# Generalised entropy for an arbitrary smearing function

## Conventions and result

A Brillouin-zone sum runs over states $i$ (band, k point and spin) with energies $\varepsilon_i$, fixed weights $w_i>0$ and occupations $f_i$. The electron number is $N=\sum_i w_if_i$, and all sums over states are taken to converge.

A smearing scheme consists of a width $\sigma>0$ and a function $d(t)$. We take $d$ to be smooth, with unit integral, isolated zeros if any, and finite $\int(1+|t|)\,|d(t)|\,\mathrm{d}t$. It need be neither even nor positive. The occupation rule is

$$f_i=f(x_i),\qquad f(x)=\int_{-\infty}^{x}d(t)\,\mathrm{d}t,\qquad x_i=\frac{\mu-\varepsilon_i}{\sigma}.\tag{1}$$

Thus $x$ is positive below the chemical potential $\mu$, which is chosen to give the required $N$. A **branch** is an interval of $x$ on which $d\neq0$. On a branch $f(x)$ is invertible, and derivatives with respect to $f$ are taken there.

With $E$ the electronic energy, define the free energy

$$F=E-\sigma\sum_i w_iS_i ,\tag{2}$$

where $S_i=S(x_i)$ is a dimensionless entropy, continuous in $x$ and zero for an empty state ($x\to-\infty$).

**Result.** $F-\mu N$ is stationary at the occupations (1), for every spectrum, if and only if $\mathrm{d}S/\mathrm{d}f=-x$. Then

$$S(x)=-\int_{-\infty}^{x}t\,d(t)\,\mathrm{d}t,\qquad \frac{\mathrm{d}^2(-\sigma S)}{\mathrm{d}f^2}=\frac{\sigma}{d(x)}.\tag{3}$$

The entropy term $-\sigma S$ is therefore convex in $f$ where $d>0$ and concave where $d<0$.

## Route 1: solve the stationarity condition

This route treats $S$ as unknown and finds a differential equation for it.

**Step 1: differentiate the energy.** Let $E$ be a Kohn–Sham energy that is differentiable in the occupations, with orthonormal orbitals that make it stationary at each set of occupations. The change of the orbitals then drops out of the first derivative, which is given by Janak's theorem:

$$\frac{\partial E}{\partial f_i}=w_i\varepsilon_i .\tag{4}$$

**Step 2: fix the electron number.** With a Lagrange multiplier $\lambda$, stationarity of $F-\lambda N$ requires for every state

$$w_i\left[\varepsilon_i-\lambda-\sigma\left(\frac{\mathrm{d}S}{\mathrm{d}f}\right)_i\right]=0.\tag{5}$$

**Step 3: require the occupation rule to solve this equation.** Inserting $\varepsilon_i=\mu-\sigma x_i$ from (1) gives

$$\left(\frac{\mathrm{d}S}{\mathrm{d}f}\right)_i+x_i=\frac{\mu-\lambda}{\sigma}.$$

The right side is the same for all states. Since $S$ must serve for every spectrum, any two values of $x$ can occur together, so $\mathrm{d}S/\mathrm{d}f+x$ is a constant $c$. This constant adds $cf$ to $S$ and hence $-\sigma cN$ to $F$, which does not vary at fixed $N$. Identifying the multiplier with the chemical potential, $\lambda=\mu$, sets $c=0$:

$$\frac{\mathrm{d}S}{\mathrm{d}f}=-x.\tag{6}$$

Conversely, (6) and (1) satisfy (5) with $\lambda=\mu$. The condition is thus both necessary and sufficient.

**Step 4: integrate.** Because $\mathrm{d}f/\mathrm{d}x=d(x)$, the chain rule gives on each branch

$$\frac{\mathrm{d}S}{\mathrm{d}x}=-x\,d(x).$$

Continuity of $S$ joins the branches across the zeros of $d$. Integrating from $S(-\infty)=0$ yields the first formula of (3).

**Step 5: differentiate again.** By (6), the slope of $-\sigma S$ with respect to $f$ is $\sigma x$. Hence

$$\frac{\mathrm{d}^2(-\sigma S)}{\mathrm{d}f^2}=\sigma\frac{\mathrm{d}x}{\mathrm{d}f}=\frac{\sigma}{d(x)},$$

which is the second formula of (3).

## Route 2: fill a broadened density of states

This route obtains $S$ from an energy integral and proves stationarity afterwards. The levels $\varepsilon_i$ are held fixed, so that $E=\sum_i w_if_i\varepsilon_i$.

**Step 1: broaden each level.** Define

$$g(\varepsilon)=\sum_i\frac{w_i}{\sigma}\,d\!\left(\frac{\varepsilon-\varepsilon_i}{\sigma}\right)$$

and fill this distribution up to a sharp edge at $\mu$. The substitution $\varepsilon=\varepsilon_i+\sigma t$ in each term moves the upper limit to $x_i$:

$$\int_{-\infty}^{\mu}g(\varepsilon)\,\mathrm{d}\varepsilon=\sum_i w_if(x_i)=N.$$

Sharp filling of the broadened levels thus reproduces the occupations (1).

**Step 2: compute the energy of the filled part.** The same substitution gives

$$\int_{-\infty}^{\mu}\varepsilon\,g(\varepsilon)\,\mathrm{d}\varepsilon=\sum_i w_i\varepsilon_if(x_i)+\sigma\sum_i w_i\int_{-\infty}^{x_i}t\,d(t)\,\mathrm{d}t.\tag{7}$$

The first sum is $E$. The whole expression has the form (2), with $S$ equal to the integral in (3). In this route $F$ is the energy of the filled distribution.

**Step 3: move one filling edge.** Take a state of energy $\varepsilon_i$, write $x=x_i$, and fill its broadened level up to $\varepsilon_i+\sigma y$ instead of $\mu$. Its occupation becomes $f(y)$, and its contribution to $F-\mu N$ per unit weight becomes

$$\phi(y)=(\varepsilon_i-\mu)f(y)-\sigma S(y)=-\sigma\left[xf(y)+S(y)\right].\tag{8}$$

Each added slice holds $d(t)\,\mathrm{d}t$ electrons at an energy $\sigma(t-x)$ above $\mu$. The changes from $y=x$ are therefore

$$\Delta\phi=\sigma\int_x^y(t-x)\,d(t)\,\mathrm{d}t,\qquad \Delta f=\int_x^y d(t)\,\mathrm{d}t.\tag{9}$$

**Step 4: expand.** For small $h=y-x$,

$$\Delta\phi=\tfrac12\sigma\,d(x)\,h^2+O(h^3),\qquad \Delta f=d(x)\,h+O(h^2).$$

Where $d(x)\neq0$, eliminating $h$ gives

$$\Delta\phi=\frac{\sigma\,(\Delta f)^2}{2\,d(x)}+O\!\left((\Delta f)^3\right).\tag{10}$$

There is no linear term, so $F-\mu N$ is stationary. By (8), $\Delta\phi=-\sigma(x\,\Delta f+\Delta S)$, and (10) becomes

$$\Delta S=-x\,\Delta f-\frac{(\Delta f)^2}{2\,d(x)}+O\!\left((\Delta f)^3\right).$$

The first Taylor coefficient gives $\mathrm{d}S/\mathrm{d}f=-x$, and the second gives the curvature in (3).

**Step 5: show uniqueness.** Adding a differentiable function $R(y)$ to $S$ adds the linear term $-\sigma R'(x)\,h$ to $\Delta\phi$. Stationarity for every $x$ forces $R$ to be constant, and $S(-\infty)=0$ makes that constant zero.

## What each route assumes

Both routes use the stated conditions on $d$, fixed weights, and one width $\sigma$ for all states. Their other premises differ.

| | Route 1 | Route 2 |
|---|---|---|
| Energy | Differentiable and obeying (4) over the whole range of $f(x)$; the levels may depend on the occupations | Linear in the occupations, with fixed levels |
| Form (2) | Postulated | Follows from (7) |
| Stationarity | Imposed | Follows from (9) |
| Term $cf$ in $S$ | Removed by choosing $\lambda=\mu$ | Absent, because $F$ is defined by (7) |
| $S(-\infty)=0$ | Imposed as the initial value | Follows from the lower limit in (7) |
| Inverse of $f(x)$ | Needed from (5) on, branch by branch | Not needed for $S(x)$; needed for (10) |

**Route 1 covers self-consistent levels, and its statement is local.** Differentiating $F$ twice at the stationary point gives

$$\frac{\partial^2F}{\partial f_i\,\partial f_j}=w_i\frac{\partial\varepsilon_i}{\partial f_j}+\delta_{ij}\frac{w_i\sigma}{d(x_i)}.$$

The curvature in (3) supplies the second term. The character of the stationary point also depends on the response of the levels in the first term.

**Route 2 covers finite changes of occupation at fixed levels.** If $d\ge0$ everywhere, (9) gives $\Delta\phi\ge0$ for $y$ on either side of $x$. The occupations (1) then give the global minimum of $F$ at fixed $N$.

For a $d$ of either sign, move a small number $q$ of electrons from state $a$ to state $b$, so that $\Delta f_a=-q/w_a$ and $\Delta f_b=q/w_b$. Equation (10) gives

$$\Delta F=\frac{\sigma q^2}{2}\left[\frac{1}{w_a\,d(x_a)}+\frac{1}{w_b\,d(x_b)}\right]+O(q^3).\tag{11}$$

A transfer between two states with $d>0$ raises $F$, and one between two states with $d<0$ lowers it. A fixed spectrum that contains both kinds of pair makes the stationary point a saddle.

## Example: cold smearing

With $u=x-1/\sqrt2$, cold smearing is defined by

$$d(x)=\frac{(1-\sqrt2\,u)\,e^{-u^2}}{\sqrt\pi}.$$

Since $x\,d(x)=(1-2u^2)\,e^{-u^2}/\sqrt{2\pi}$, the integrals in (1) and (3) are

$$f(x)=\frac{1+\operatorname{erf}u}{2}+\frac{e^{-u^2}}{\sqrt{2\pi}},\qquad S(x)=-\frac{u\,e^{-u^2}}{\sqrt{2\pi}}.$$

Both terms of $f$ are positive, and $S$ vanishes in both limits $x\to\pm\infty$. The function $d$ changes sign at $x=\sqrt2$, where $f$ reaches its maximum of 1.083 before falling towards 1. Occupations between 1 and this maximum occur on both branches, so $S$ is specified by $f$ together with the branch.

The plot below shows $f$, $d$ and $S$ for cold smearing as functions of $x$, in which form they do not depend on $\sigma$. The two branches meet at $x=\sqrt2$, where $d$ crosses zero, $f$ peaks and $S$ has its minimum. To the right of this line $d$ is negative, so $f$ approaches 1 from above and the entropy term $-\sigma S$ is concave in $f$.

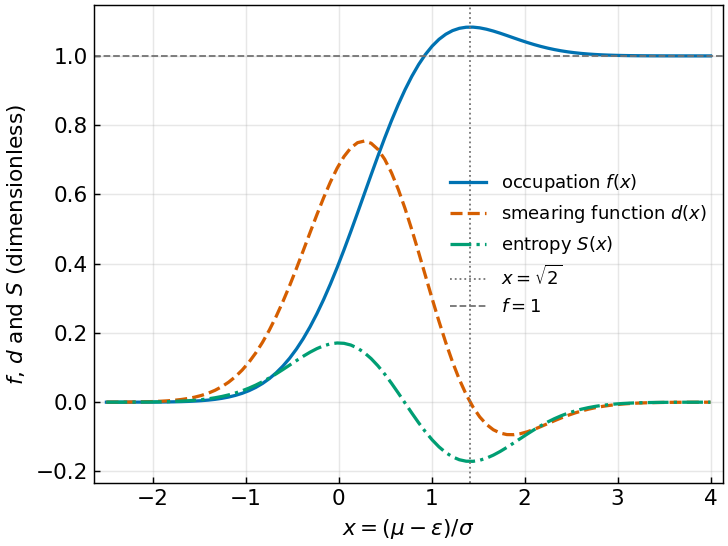

For a chosen width $\sigma$ = 0.5 eV, the entropy term is concave for states more than 0.707 eV below $\mu$:

| $x$ | $f$ | $S$ | $\sigma/d$ (eV) |
|---|---|---|---|
| −1 | 0.030 | 0.037 | 4.78 |
| 0 | 0.401 | 0.171 | 0.731 |
| 1 | 1.027 | -0.107 | 1.65 |
| 2 | 1.041 | -0.097 | −5.69 |
| 3 | 1.001 | -0.005 | −75.9 |

### A model for an Al(110) slab

A free-electron film between hard walls stands in for the slab. Its thickness $L$ = 2 nm and mean electron density $n$ = 180 nm⁻³ are assumed, so the following numbers belong to the model.

The subbands start at fixed energies $E_j=(\pi\hbar j/L)^2/2m$, with $m$ the electron mass, and we keep $j=1,\dots,16$. Each has the density of states $D=m/\pi\hbar^2$ per unit area, spin included. The sum over states per unit area becomes $D\sigma\sum_j\int_{-\infty}^{X_j}\mathrm{d}x$, with $X_j=(\mu-E_j)/\sigma$.

The integrals of $f$ and $S$ from $-\infty$ are $G=xf+S$ and $K=e^{-u^2}/(2\sqrt{2\pi})$, as differentiation confirms. For a film of area $A$,

$$nL=D\sigma\sum_jG(X_j),\qquad \frac{F-E}{A}=-D\sigma^2\sum_jK(X_j).$$

Because $f>0$, $G$ increases and the first equation has a single root, $\mu$ = 12.16 eV above the bottom of the well. The entropy term is then −98.7 meV/nm². The share of the electrons on the concave branch is

$$\frac{D\sigma}{nL}\sum_{X_j>\sqrt2}\left[G(X_j)-G(\sqrt2)\right],$$

which comes to 91.3 per cent. By (11), any k-point set that places at least two states of this film on each branch makes the cold-smearing occupations a saddle point of $F$ at fixed $N$.